Dear colleague,

Seven deflection angles taken across the bore of your octopole determine its effective length and the voltage ratio on its electrodes, and so tell you how to remove the third and fifth harmonics of its field.

The model

Electrons of charge −e, mass m and kinetic energy eU, with U = 5 kV, travel along z through a bore of diameter 1 mm and radius R. The polar angle θ is counted from the x axis. Eight electrodes, each spanning π/4, are centred at odd multiples of π/8, and I take the gaps to have zero width. For an x deflection their potentials, in order of increasing θ from zero, are

V, aV, −aV, −V, −V, −aV, aV, V.

Call this step function f(θ). I take the wall potential to be f(θ)w(z), where w is 1 along the electrodes and falls to 0 in grounded tubes of the same bore on either side. The effective length is L = ∫w dz. The bore holds no space charge, and I work to first order in V, integrating the force along the undeflected path at constant speed. The unknowns are L and the ratio a, which lies between 0 and 1.

The readings

These readings are made for the exercise and rounded to 1 µrad. At V = 10 V the beam enters parallel to the axis, in the plane y = 0 at offset x, and leaves at an angle α, counted positive towards +x.

x = −0.3 mm: α = 4209 µrad
x = −0.2 mm: α = 4299 µrad
x = −0.1 mm: α = 4297 µrad
x = 0: α = 4286 µrad
x = +0.1 mm: α = 4296 µrad
x = +0.2 mm: α = 4304 µrad
x = +0.3 mm: α = 4206 µrad

Each angle has an independent error of standard deviation σ = 2 µrad. The common calibration of the angles has a standard uncertainty of 0.5 percent, and R has one of 0.002 mm. I treat V and U as known.

The harmonics

Let φ be the potential in the bore and Φ(x, y) = (1/L)∫φ dz. Since ∂φ/∂z vanishes far away on both sides, integrating Laplace's equation over z shows that Φ obeys the two-dimensional Laplace equation with wall value f(θ). The end fields are thus included in Φ.

The function f is even in θ and changes sign under θ → π − θ, so it contains cosines of odd order alone. At distance r from the axis,

Φ = Σ bₙ (r/R)ⁿ cos nθ, n = 1, 3, 5, …

The coefficient bₙ is 4/π times the integral of f cos nθ from 0 to π/2, which gives

bₙ = (4/π)Vgₙ/n, gₙ = (1 − a) sin(nπ/4) + a sin(nπ/2). (1)

The gₙ repeat when n increases by 8, and the first four are g₁ = A, g₃ = B, g₅ = −B, g₇ = −A. With the abbreviation a₀ = √2 − 1, for which 1/a₀ = √2 + 1,

A = (1 + a₀a)/√2, B = (1 − a/a₀)/√2. (2)

The third and fifth harmonics share the factor B, so both vanish at the one ratio

a = a₀ = √2 − 1 = 0.4142.

This equals cos(3π/8)/cos(π/8): the voltages then follow cos θ at the electrode centres. The surviving orders are 1, 7, 9, 15, 17 and so on. The first error is the seventh harmonic, and no choice of a removes it, because b₇/b₁ = −1/7.

From harmonics to angles

An electron of speed v gains the transverse momentum (eL/v)∂Φ/∂x. Dividing by its momentum γmv, with γ the Lorentz factor, gives α = (L/U*)∂Φ/∂x, where

U* = γmv²/e = U(2 + ε)/(1 + ε), ε = eU/(mc²).

Here U* = 9.952 kV. On y = 0, with u = x/R and |u| < 1, equation (1) gives α = KL Σ gₙuⁿ⁻¹, where K = (4/π)V/(RU*) = 2.559 m⁻¹. The periodicity of gₙ makes the series geometric:

α = KL (A + Bu² − Bu⁴ − Au⁶)/(1 − u⁸).

Cancelling 1 − u² and writing D = 1 + u² + u⁴ + u⁶, we have

α = P p(u) + Q q(u), p = 1 − u⁶/D, q = u²/D, (3)

with P = KLA and Q = KLB. By (2), A/a₀ + a₀B = 2 and A − B = 2a. The unknowns therefore follow from P and Q:

L = (N/2)/K, a = (P − Q)/N, where N = P/a₀ + a₀Q. (4)

The fit

Equation (3) is linear in P and Q. Let pᵢ and qᵢ be the values at the seven offsets, and form the sums Spp = Σpᵢ², Spq = Σpᵢqᵢ, Sqq = Σqᵢ², Yp = Σpᵢαᵢ and Yq = Σqᵢαᵢ. Minimising χ² = Σ(αᵢ − Ppᵢ − Qqᵢ)²/σ² gives

P = (Sqq Yp − Spq Yq)/Δ, Q = (Spp Yq − Spq Yp)/Δ, (5)

with Δ = Spp Sqq − Spq². Your offsets give Spp = 6.866, Spq = 0.7993 and Sqq = 0.1489. The readings give P = 4287.5 µrad and Q = 214.5 µrad, with χ² = 5.5 for five degrees of freedom. From (4),

a = 0.3901, L = 2.040 mm.

The higher harmonics have to stay in the fit. Keeping just the first and third would mean fitting the parabola P + Qu². That yields χ² = 727 and a = 0.443, which is above a₀ while the full fit is below it. You would then turn the ratio the wrong way.

The plot below shows your seven readings at V = 10 V against the offset x, together with the full fit (3) and the best parabola. The full fit rises on either side of the axis, as a positive Q requires, before the seventh and higher harmonics turn it down. The parabola can follow the low outer readings only by taking Q = -252 µrad, so it curves the wrong way at the centre and puts a on the wrong side of a₀.

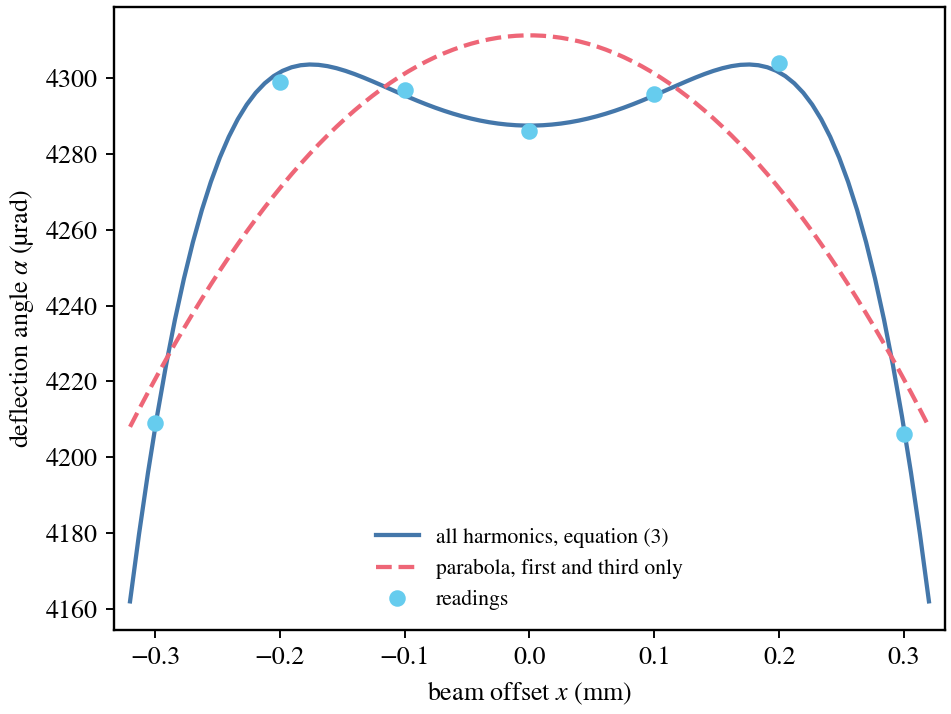

How the errors carry through

By (5), P is a weighted sum of the readings with weights (Sqq pᵢ − Spq qᵢ)/Δ, and Q has the weights (Spp qᵢ − Spq pᵢ)/Δ. Summing their squares and products for independent errors gives

var P = σ²Sqq/Δ, var Q = σ²Spp/Δ, cov(P, Q) = −σ²Spq/Δ.

The standard deviations are 1.2 µrad for P and 8.5 µrad for Q, with a correlation coefficient of -0.79. I carry all errors to first order. Differentiating (4) and using a₀ + 1/a₀ = 2√2,

δa = 2√2 (Q δP − P δQ)/N², δL = (1/2)(δP/a₀ + a₀ δQ)/K. (6)

Squaring and averaging,

var a = 8[Q² var P − 2PQ cov(P, Q) + P² var Q]/N⁴,

var L = (1/4)[var P/a₀² + 2 cov(P, Q) + a₀² var Q]/K².

The scatter of the readings thus contributes 9.5 × 10⁻⁴ to the standard uncertainty of a and 4.2 × 10⁻⁴ mm to that of L.

A calibration error multiplies P and Q by the same factor. It cancels in a and passes in full into L, contributing 0.010 mm.

A common shift x₀ of the offsets changes each reading by x₀ dα/dx, which is odd in x. Since p and q are even and your offsets are symmetric, Yp and Yq are unchanged to first order. A shift in y has no first-order effect either, because Φ is even in y.

An error in the radius changes both K and u. If the true radius is R(1 + η) and we analyse with R, the readings differ from (3) by

δαᵢ = −η[α(uᵢ) + uᵢα′(uᵢ)],

where the prime means d/du. Putting these in place of the readings in (5), and the results into (6), shifts the inferred values by δa = −0.299 η and δL/L = −0.925 η. The uncertainty of R then contributes 0.0012 to a and 0.0075 mm to L.

Adding the independent contributions in quadrature,

a = 0.3901 ± 0.0015, L = 2.040 ± 0.013 mm.

The ratio lies below a₀ by 16 standard deviations.

The correction

At V = 10 V, raise the magnitude of the four smaller voltages by (a₀ − a)V = 0.241 ± 0.015 V. At a = a₀ we have B = 0 and A = 2a₀, so the angle on the axis should become 2a₀KL = 4324 µrad.

By (3), the relative departure from uniform deflection is

α(u)/α(0) − 1 = [(B/A)u² − u⁶]/D.

At x = 0.1 mm it is now 0.0019, and at the ratio a₀ it becomes −6.1 × 10⁻⁵. At x = 0.3 mm the ratio a₀ leaves −0.030.

The uncertainty of a carries into the corrected setting. By (2), B/A has the slope −1/[a₀(1 + a₀²)] at a₀, so the remaining term (B/A)u²/D has a standard uncertainty of 1.2 × 10⁻⁴ at x = 0.1 mm and 7.4 × 10⁻⁴ at x = 0.3 mm. At the inner offset this exceeds the term u⁶/D, and a better value of a would tighten the uniformity you can count on. At the outer offset u⁶/D is the larger, and the departure there is set by the seventh and higher harmonics of the eight electrodes.